# Margin notes on Bragg diffraction of order $n$

An atom of mass $M$ in a weak optical lattice of depth $U_0$ oscillates between the momenta $-n\hbar k$ and $+n\hbar k$, measured in the rest frame of the lattice. To lowest order in the depth, the angular frequency of this population oscillation, the Pendellösung, is

$$\Omega_n=\frac{\Omega^n}{(8\omega_r)^{n-1}\,[(n-1)!]^2},\qquad \Omega=\frac{U_0}{2\hbar},\qquad \omega_r=\frac{\hbar k^2}{2M}. \tag{1}$$

Here $k$ is the wave number of one beam and $n$ is a positive integer. For an atom initially at rest in the laboratory, resonance requires the angular frequencies of the two beams to differ by $4n\omega_r$. Each note below supplies one step of the derivation.

### 1. At "the light acts as a lattice"

Take a nonrelativistic two-level atom with transition frequency $\omega_a$, moving along $z$, without spontaneous emission or collisions. Two classical plane waves of equal amplitude and polarization drive it, each with the one-photon Rabi frequency $\Omega_0$. Beam 1 travels towards $+z$ with frequency $\omega_L+\delta/2$, and beam 2 towards $-z$ with frequency $\omega_L-\delta/2$. We assume $|\delta|\ll\omega_L$ and give both beams the wave number $k=\omega_L/c$. The detuning from the atom is $\Delta=\omega_L-\omega_a$.

In the rotating-wave approximation, and in the frame rotating at $\omega_L$, the two beams together couple the ground and excited states with the matrix element

$$\frac{\hbar\Omega_0}{2}\left(e^{i\theta}+e^{-i\theta}\right)=\hbar\Omega_0\cos\theta,\qquad \theta=kz-\frac{\delta t}{2}.$$

The two components of the wave function therefore obey

$$i\dot\psi_g=\frac{p^2}{2M\hbar}\psi_g+\Omega_0\cos\theta\,\psi_e,\qquad i\dot\psi_e=\left(\frac{p^2}{2M\hbar}-\Delta\right)\psi_e+\Omega_0\cos\theta\,\psi_g .$$

Let $|\Delta|$ be much larger than $\Omega_0$, $|\delta|$, the kinetic energies divided by $\hbar$, and the rate at which the light is switched. We then drop the time derivative and the kinetic term of the second equation against $\Delta$, which leaves $\psi_e=(\Omega_0/\Delta)\cos\theta\,\psi_g$. Inserted in the first equation, this gives the ground state the potential

$$U=U_0\cos^2\theta=\hbar\Omega+\hbar\Omega\cos(2kz-\delta t),\qquad U_0=\frac{\hbar\Omega_0^2}{\Delta}. \tag{2}$$

Thus $U_0$ is the depth from crest to trough, and $\hbar\Omega=U_0/2$ is the amplitude of the modulation. We take $\Omega>0$. The opposite sign describes the same modulation displaced by a quarter wavelength.

### 2. At "momentum changes in steps of $2\hbar k$"

The cosine in (2) is half the sum of $e^{\pm i(2kz-\delta t)}$, and these factors change the momentum by $\pm2\hbar k$. An atom that starts as a plane wave of momentum $p_0=Mv_0$ therefore stays on the ladder $p_0+2j\hbar k$, with integer $j$. Write

$$\psi_g=\exp\left[\frac{ip_0z}{\hbar}-i\left(\frac{p_0^2}{2M\hbar}+\Omega\right)t\right]\sum_j c_j(t)\,e^{ij(2kz-\delta t)} .$$

The prefactor removes the initial kinetic energy and the constant part of the potential. Rung $j$ has the additional kinetic energy $2j\hbar kv_0+4j^2\hbar\omega_r$, and the time derivative of its exponential supplies a term $j\delta$. Comparing coefficients gives

$$i\dot c_j=\varepsilon_jc_j+g\,(c_{j-1}+c_{j+1}),\qquad \varepsilon_j=4\omega_rj^2+j\,(2kv_0-\delta),\qquad g=\frac{\Omega}{2}. \tag{3}$$

The coupling between neighbours is $\hbar g=U_0/4$. One factor $1/2$ comes from $\cos^2\theta$ and the other from splitting the cosine into exponentials.

We write (3) as $i\dot c=Lc$, where $L$ is a real symmetric tridiagonal matrix, and denote rung $j$ by $|j\rangle$. The pulse is taken to be rectangular, with edges that are slow compared with $1/|\Delta|$ but sudden for the motion on the ladder. During the pulse $L$ is constant.

### 3. At "the resonance lies at $4n\omega_r$"

Since $\varepsilon_0=0$, rung $n$ is degenerate with the initial rung when $\varepsilon_n=0$. This fixes the frequency difference:

$$\delta=\delta_n=4n\omega_r+2kv_0. \tag{4}$$

For $v_0=0$ it is $4n\omega_r$. The condition is linear in $n$ although the kinetic energy gained, $4n^2\hbar\omega_r$, is quadratic, because $n$ photons pass from beam 1 to beam 2 and each leaves the energy $\hbar\delta$ with the atom.

The lattice (2) moves with velocity $\delta/2k$, which on resonance equals $v_0+n\hbar k/M$. Relative to the lattice, rung $j$ has the momentum $(2j-n)\hbar k$. The transition from $0$ to $2n\hbar k$ of an atom at rest in the laboratory is therefore the reflection from $-n\hbar k$ to $+n\hbar k$ in the lattice frame.

Substituting (4) in (3) gives

$$\varepsilon_j=-a_j,\qquad a_j=4\omega_r\,j\,(n-j). \tag{5}$$

The intermediate rungs $1\le j\le n-1$ lie below the resonant pair, and the outer rungs $j<0$ and $j>n$ lie above it. Because $a_{n-j}=a_j$, the matrix $L$ commutes with the reflection $j\to n-j$.

### 4. At "eliminate the other states"

Let $n\ge2$, and look for stationary solutions $c\propto e^{-i\nu t}$, so that $Lc=\nu c$. Let $L_Q$ be the matrix left when rungs $0$ and $n$ are deleted, and define $G(\nu)=(\nu-L_Q)^{-1}$.

This inverse has to exist at the eigenvalues of interest. By (5), every remaining rung has $|\varepsilon_j|\ge4(n-1)\omega_r$. The coupling is $g=\Omega/2$ times the sum of two shift operators, so its norm is at most $\Omega$. By Weyl's inequality for Hermitian operators, it moves no eigenvalue by more than $\Omega$. If

$$\Omega<2(n-1)\,\omega_r, \tag{6}$$

then $L$ has two eigenvalues with $|\nu|\le\Omega$, while $L_Q$ has none in that interval. Condition (6) is thus sufficient for $G$ to exist there.

Deleting the two rungs cuts the ladder into three unconnected pieces. The lower piece is driven by $c_0$, the upper piece by $c_n$, and the inner piece by both, one at each end. Solving the equations of these pieces gives, for the neighbours of rung $0$,

$$c_{-1}=g\,G_{-1,-1}\,c_0,\qquad c_1=g\,G_{1,1}\,c_0+g\,G_{1,n-1}\,c_n .$$

Insert these in $\nu c_0=g(c_{-1}+c_1)$, and obtain the equation for $c_n$ by reflection. The result is

$$\nu\begin{pmatrix}c_0\\c_n\end{pmatrix}=\begin{pmatrix}S(\nu)&K(\nu)\\K(\nu)&S(\nu)\end{pmatrix}\begin{pmatrix}c_0\\c_n\end{pmatrix}, \tag{7}$$

with the shift $S=g^2(G_{1,1}+G_{-1,-1})$ and the coupling $K=g^2G_{1,n-1}$. No term of (3) has been dropped in reaching (7). The eliminated rungs survive in the dependence of $S$ and $K$ on $\nu$.

### 5. At "the coupling is a product over the intermediate states"

The element $G_{1,n-1}$ is a corner of the inverse of the inner block. That block of $\nu-L_Q$ has $n-1$ rows, with $\nu+a_j$ on the diagonal and $-g$ beside it. Call its determinant $D(\nu)$.

By Cramer's rule the corner element is a cofactor divided by $D$. Deleting the first row and the last column leaves a triangular matrix with $n-2$ diagonal entries $-g$. The cofactor carries the sign $(-1)^n$, so it equals $(-1)^n(-g)^{n-2}=g^{n-2}$. Hence

$$K(\nu)=\frac{g^n}{D(\nu)}. \tag{8}$$

Now expand at fixed $n$ in the small parameter

$$x=\frac{g}{4\omega_r}=\frac{\Omega}{8\omega_r}.$$

Both $S$ and $K$ contain at least two factors of $g$, so by (7) the two eigenvalues are of order $\omega_rx^2$ at most. To lowest order we may therefore set $\nu=0$ and $g=0$ inside the determinant, which becomes

$$D_0=\prod_{j=1}^{n-1}4\omega_r\,j\,(n-j)=(4\omega_r)^{n-1}\,[(n-1)!]^2 .$$

The factorial is squared because $j$ and $n-j$ each run through $1,\dots,n-1$. With the convention that a Rabi frequency is twice the off-diagonal element,

$$K\simeq\frac{(\Omega/2)^n}{(4\omega_r)^{n-1}[(n-1)!]^2}=\frac{\Omega_n}{2},\qquad \Omega_n=\frac{\Omega^n}{(8\omega_r)^{n-1}[(n-1)!]^2}.$$

The factor $8\omega_r$ in (1) is the $4\omega_r$ of the kinetic energy, doubled because $g=\Omega/2$. For $n=1$ there is no intermediate rung: the resonant pair is coupled directly by $g$, and $\Omega_1=\Omega$ agrees with (1) because $0!=1$. The remaining notes keep $n\ge2$.

### 6. At "the light shift drops out"

To lowest order in $g$, a diagonal element of $G$ is $1/(\nu+a_j)$. With $a_1=4\omega_r(n-1)$ and $a_{-1}=-4\omega_r(n+1)$, the leading terms of the shift and of its slope at $\nu=0$ are

$$S_0=g^2\left(\frac1{a_1}+\frac1{a_{-1}}\right)=\frac{8\omega_r\,x^2}{n^2-1},\qquad S_0'=-g^2\left(\frac1{a_1^2}+\frac1{a_{-1}^2}\right)=-\frac{2(n^2+1)}{(n^2-1)^2}\,x^2. \tag{9}$$

The shift is of order $x^2$, whereas $\Omega_n$ is of order $x^n$. For $n\ge3$ and sufficiently small $x$, the shift exceeds the coupling that we have kept, so its effect must be examined.

The reflection symmetry puts the same function $S(\nu)$ in both diagonal places of (7), to all orders in $x$. The shift therefore leaves the resonance (4) in place. The eigenvectors of (7) are $|\pm\rangle=(|0\rangle\pm|n\rangle)/\sqrt2$, and their eigenvalues satisfy

$$\nu_\pm=S(\nu_\pm)\pm K(\nu_\pm).$$

Subtract the two equations and define the splitting $W=\nu_+-\nu_-$. By the mean value theorem, $S(\nu_+)-S(\nu_-)=S'(\nu_*)\,W$ for some $\nu_*$ between the eigenvalues. Thus

$$W=\frac{K(\nu_+)+K(\nu_-)}{1-S'(\nu_*)}=\Omega_n\left[1+O(x^2)\right]. \tag{10}$$

The shift enters the splitting through a factor close to one and adds no term of its own. This is why $W$ can be found at order $x^n$ without calculating $S$ to that order.

### 7. At "the populations oscillate"

The atom starts in $|0\rangle=(|+\rangle+|-\rangle)/\sqrt2$. Even and odd states evolve separately, so

$$c_n(t)=\tfrac12\,(A_+-A_-),\qquad A_\pm=\langle\pm|e^{-iLt}|\pm\rangle .$$

The states $|\pm\rangle$ differ from the eigenvectors of the full ladder, which have some weight $w_\pm$ on the eliminated rungs. Expanding in the eigenvectors of $L$ gives $A_\pm=(1-w_\pm)e^{-i\nu_\pm t}+r_\pm$. The remainder is a sum of phase factors whose positive weights add up to $w_\pm$, so $|r_\pm|\le w_\pm$. Each $A_\pm$ therefore lies within $2w_\pm$ of $e^{-i\nu_\pm t}$, and at every time

$$\Bigl|\,|c_n(t)|-\bigl|\sin(Wt/2)\bigr|\,\Bigr|\le w_++w_- . \tag{11}$$

To find the weights, use the neighbour amplitudes of note 4. At lowest order they are $g/a_1$ and $g/a_{-1}$ times the amplitude of the adjacent resonant rung. For $n\ge3$ each eigenvector then has the weight $g^2(a_1^{-2}+a_{-1}^{-2})$. For $n=2$ the two resonant rungs share their inner neighbour, whose weight is doubled in the even state and vanishes in the odd state. In both cases the leading term of the sum is

$$w_++w_-\simeq\frac{4(n^2+1)}{(n^2-1)^2}\,x^2. \tag{12}$$

Equations (10) to (12) give the Pendellösung. To lowest order in $x$, and for times with $|W-\Omega_n|\,t\ll1$, the diffracted population is

$$P_n(t)=|c_n|^2=\sin^2\frac{\Omega_nt}{2}.$$

A pulse of length $\pi/\Omega_n$ is a mirror, and one of half that length is an equal beam splitter. Since $\Omega_n\propto U_0^{\,n}$, a small fractional change of the depth changes the pulse area $\Omega_nt$ by $n$ times that fraction.

### 8. At "the lattice is weak"

The next term of (10) measures how weak the lattice must be. At this order the two eigenvalues in the numerator may be replaced by their mean $S_0$, and $S'(\nu_*)$ by $S_0'$. In the determinant, a factor $\nu$ can replace one diagonal entry $a_j$, or a factor $-g^2$ can replace two adjacent ones. Therefore

$$\frac{D(S_0)}{D_0}\simeq1+S_0\sum_{j=1}^{n-1}\frac1{a_j}-g^2\sum_{j=1}^{n-2}\frac1{a_ja_{j+1}} .$$

Put $\sigma=\sum_{j=1}^{n-1}1/j$. Partial fractions give the first sum through

$$\sum_{j=1}^{n-1}\frac1{j(n-j)}=\frac1n\sum_{j=1}^{n-1}\left(\frac1j+\frac1{n-j}\right)=\frac{2\sigma}{n}.$$

For the second sum use

$$\frac1{j(j+1)(n-j)(n-j-1)}=\frac1n\left[\frac1{j(n-1-j)}-\frac1{(j+1)(n-j)}\right].$$

Summed over $j$, the two terms in the bracket repeat the first sum with $n-1$ and $n+1$ in place of $n$. The latter lacks its two end terms, each equal to $1/n$. The total is

$$\frac1n\left[\frac{2}{n-1}\left(\sigma-\frac1{n-1}\right)-\frac{2}{n+1}\left(\sigma+\frac1n\right)+\frac2n\right]=\frac{4\sigma}{n(n^2-1)}+\frac{2(n-3)}{(n-1)^2(n+1)} .$$

By (9), the term $S_0\sum_j1/a_j$ equals $4\sigma x^2/[n(n^2-1)]$. The terms in $\sigma$ cancel, leaving

$$\frac{D(S_0)}{D_0}\simeq1-\frac{2(n-3)}{(n-1)^2(n+1)}\,x^2 .$$

Insert this and $S_0'$ in (8) and (10). Over the common denominator $(n^2-1)^2$, the coefficient of $x^2$ has the numerator $2(n-3)(n+1)-2(n^2+1)=-4(n+2)$, so

$$W=\Omega_n\left[1-\frac{4(n+2)}{(n^2-1)^2}\left(\frac{\Omega}{8\omega_r}\right)^2+O(x^4)\right]. \tag{13}$$

There is no $x^3$ term in the bracket: reversing the sign of $g$ leaves $S$ and $D$ unchanged and multiplies $K$ by $(-1)^n$, so $W/g^n$ is even in $g$. The first correction slows the oscillation. Under the premises of notes 1 and 2, formula (1) describes the motion when (6) holds and both (12) and the correction in (13) are small compared with one.

### 9. At "the atom is on resonance"

Let $\delta=\delta_n+\eta$, with $n|\eta|\ll\omega_r$. By (3), each $\varepsilon_j$ changes by $-j\eta$, so the resonant pair is detuned by $n\eta$. The denominators in (9) change by amounts of order $\eta$. This alters the shifts by terms of order $x^2\eta$, which we drop against $n\eta$ at lowest order. Rabi's formula for two levels with constant coupling then gives

$$P_n(t)=\frac{\Omega_n^2}{\Omega_n^2+n^2\eta^2}\,\sin^2\left(\frac t2\sqrt{\Omega_n^2+n^2\eta^2}\right).$$

By (4), an atom whose velocity exceeds the resonant one by $u$ has $\eta=-2ku$. The amplitude of its population oscillation falls to one half at

$$|u|=u_{1/2}=\frac{\Omega_n}{2nk}. \tag{14}$$

Lowering the depth thus reduces the weight (12) as $U_0^2$, but it narrows the accepted velocity range as $U_0^{\,n}$.

### 10. Illustration: the mirror of an ytterbium-174 contrast interferometer

Take $M$ = 173.94 amu and light of wavelength 556 nm, and model the atom as in note 1. The recoil frequency is $\omega_r/2\pi$ = 3.71 kHz. The model interferometer has three arms, treated as plane waves with momenta $0$ and $\pm2\hbar k$, and its mirror pulse has to exchange the outer two.

This is Bragg diffraction with $n=2$. For the arm with $v_0=-2\hbar k/M$, equation (4) gives $\delta=0$, a stationary lattice. The same process starting from rest would need $\delta/2\pi$ = 29.7 kHz.

Assume a lattice depth of 2 recoil energies $\hbar\omega_r$ as a parameter of the model. Then $\Omega/2\pi$ = 3.71 kHz and $x$ = 0.125, and (6) is satisfied. The table compares the formulas with a numerical diagonalization of (3) on the rungs $-4\le j\le6$.

| Source of the frequency | Frequency divided by $2\pi$ (Hz) | Mirror pulse length (ms) |
|---|---|---|
| Lowest order, (1) | 463.8 | 1.078 |
| With the correction, (13) | 450.9 | 1.109 |
| Diagonalization | 451.6 | 1.107 |

The correction in (13) lowers the frequency by 2.8 percent and brings it within 0.15 percent of the numerical value.

Formulas (1) and (13) are compared with the diagonalization in the figure, where each frequency is divided by $\Omega_2$ and plotted against the depth, for $n=2$ on resonance. The numerical frequency falls steadily below the lowest order as the lattice deepens. Equation (13) follows it closely up to the assumed depth of 2 recoil energies, but increasingly overestimates the slowing towards and beyond $U_0=4\hbar\omega_r$, where the sufficient condition (6) ceases to hold.

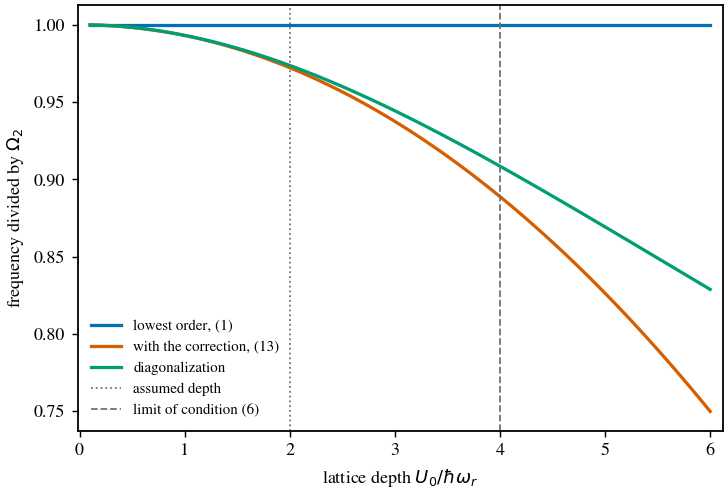

Propagating (3) for the pulse length in the last row transfers an outer arm to the opposite momentum with probability 0.952. Its amplitude falls short of one by 0.024, which is below the value 0.035 that (12) gives for the bound (11). The middle arm occupies the intermediate rung $j=1$, which has no degenerate partner, and it keeps its momentum with probability 0.912.

By (14), the amplitude of the population oscillation in this model falls to one half at the velocity offset $u_{1/2}$ = 0.0645 mm/s, or 0.0156 of the recoil velocity $\hbar k/M$.